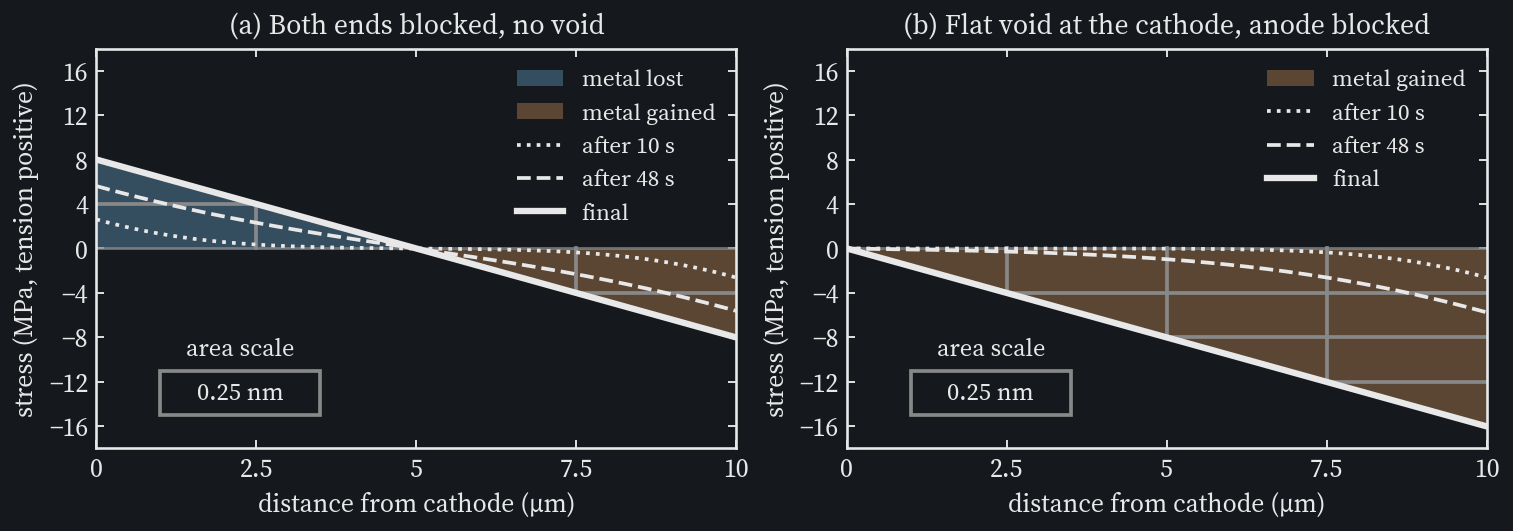

An electric current can push atoms along a metal wire: the moving electrons drag them from the cathode towards the anode. The graphs show this calculated for a tightly encased tin line, using rough material values and starting free of stress. In (b), a thin conducting liner carries the current past the void.

Compare the two thick white lines. They have the same slope, because the push on each atom is the same, and only a stress that changes along the line can push back. When the slope is steep enough, the net flow of atoms stops. So has the same amount of metal moved in both cases?

The slope can't tell you, but the shaded area can. Squeezing extra metal into a slice of the line compresses it, and the fractional gain equals the compressive stress divided by the stiffness, here 40 000 MPa. Multiply by the length of the slice and you have the thickness of metal added. One grey box therefore stands for

$$\frac{4\ \text{MPa}\times 2.5\ \text{µm}}{40\,000\ \text{MPa}} = 0.00025\ \text{µm} = 0.25\ \text{nm}.$$

Now count boxes, pairing the half-boxes along the sloping edge. In (a) the blue triangle holds two, and so does the brown one: a layer 0.5 nm thick has left the cathode half and entered the anode half. In (b) the brown triangle holds eight boxes, or 2 nm. The greatest compression has only doubled, yet four times as much metal has moved.

The reason is that the brown triangle in (b) is twice as long *and* twice as deep. With no blue region to supply it, all its metal must come from the face of the void, which grows by 2 nm and then stops. This holds only if the encased metal keeps its stress. If the compressed end leaks metal, for instance by growing whiskers, the void can grow further.